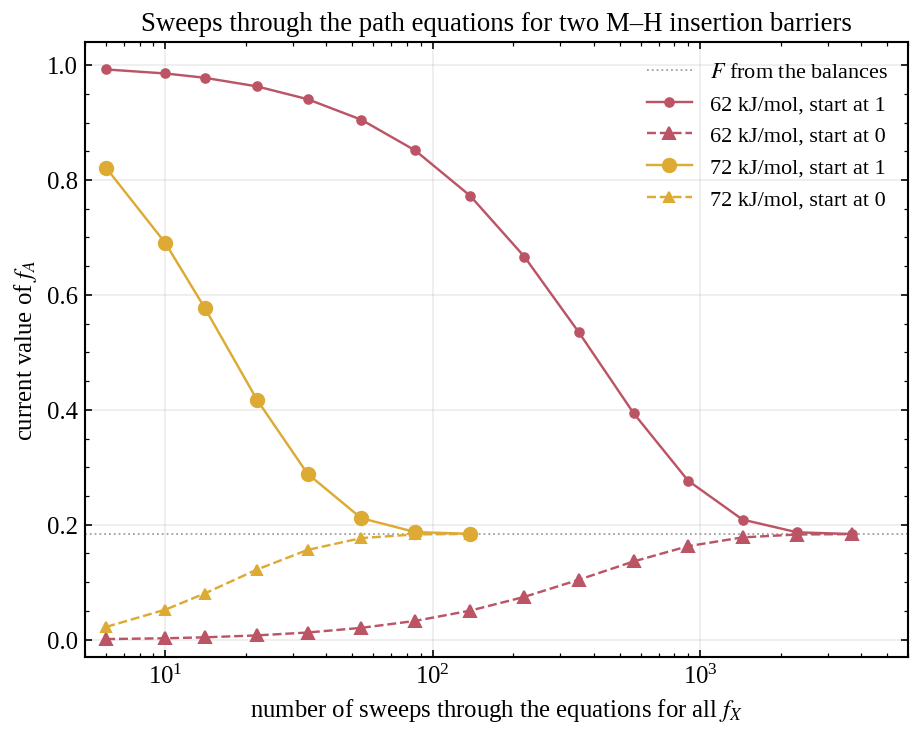

**Exercise.** A model catalyst with assumed barriers turns ethylene and a silane into ethylsilane or vinylsilane. From state A, M(H)(SiR₃), ethylene inserts into M–H, giving P, or into M–Si, giving Q. P returns to A far more often than it releases ethylsilane. Q can release ethylsilane directly; vinylsilane requires a further state, V, which often returns to Q.

$f_X$ is the probability that the next silylated product from state X is vinylsilane. Each sweep simultaneously replaces every $f_X$ by its average over the possible next steps; released vinylsilane counts 1, ethylsilane 0. Initially all $f_X$ are 1 or all are 0. The two colours differ by 10 kJ/mol in the barriers for both M–H insertion and its reversal.

1. Use the salmon pair near 350 sweeps to find what fractions of catalysts starting in A have released vinylsilane, ethylsilane or neither within that many steps. What is the vinylsilane share among the released products?
2. Repeat for the share at the first yellow pair. Why does it differ?
3. Compare the sweep numbers at which half the catalysts are undecided. Is product release slower in time by that ratio?

**Solution.**

1. After $n$ sweeps, an undecided path contributes its starting value, 0 or 1. The lower curve therefore counts vinylsilane released within $n$ steps, and the gap counts undecided catalysts. Reading 0.10 and 0.53 gives vinylsilane 0.10, neither 0.43 and ethylsilane $1-0.53=0.47$. The share is $0.10/0.57\approx0.18$, already at the dotted line though the curves are far apart.

2. At six sweeps, 0.02 and 0.82 give $0.02/(0.02+0.18)\approx0.1$. Such a short cutoff favours ethylsilane: vinylsilane needs at least three steps, A→Q→V→release, and returns from V to Q delay it further.

3. The gap is 0.5 near 14 sweeps for yellow and near 290 for salmon, a ratio of about 20. This isn't a ratio of times. The lower barriers add many A⇌P round trips, but make each one faster. They leave the A–P equilibrium and the product-forming barriers unchanged, so the release rate hardly changes.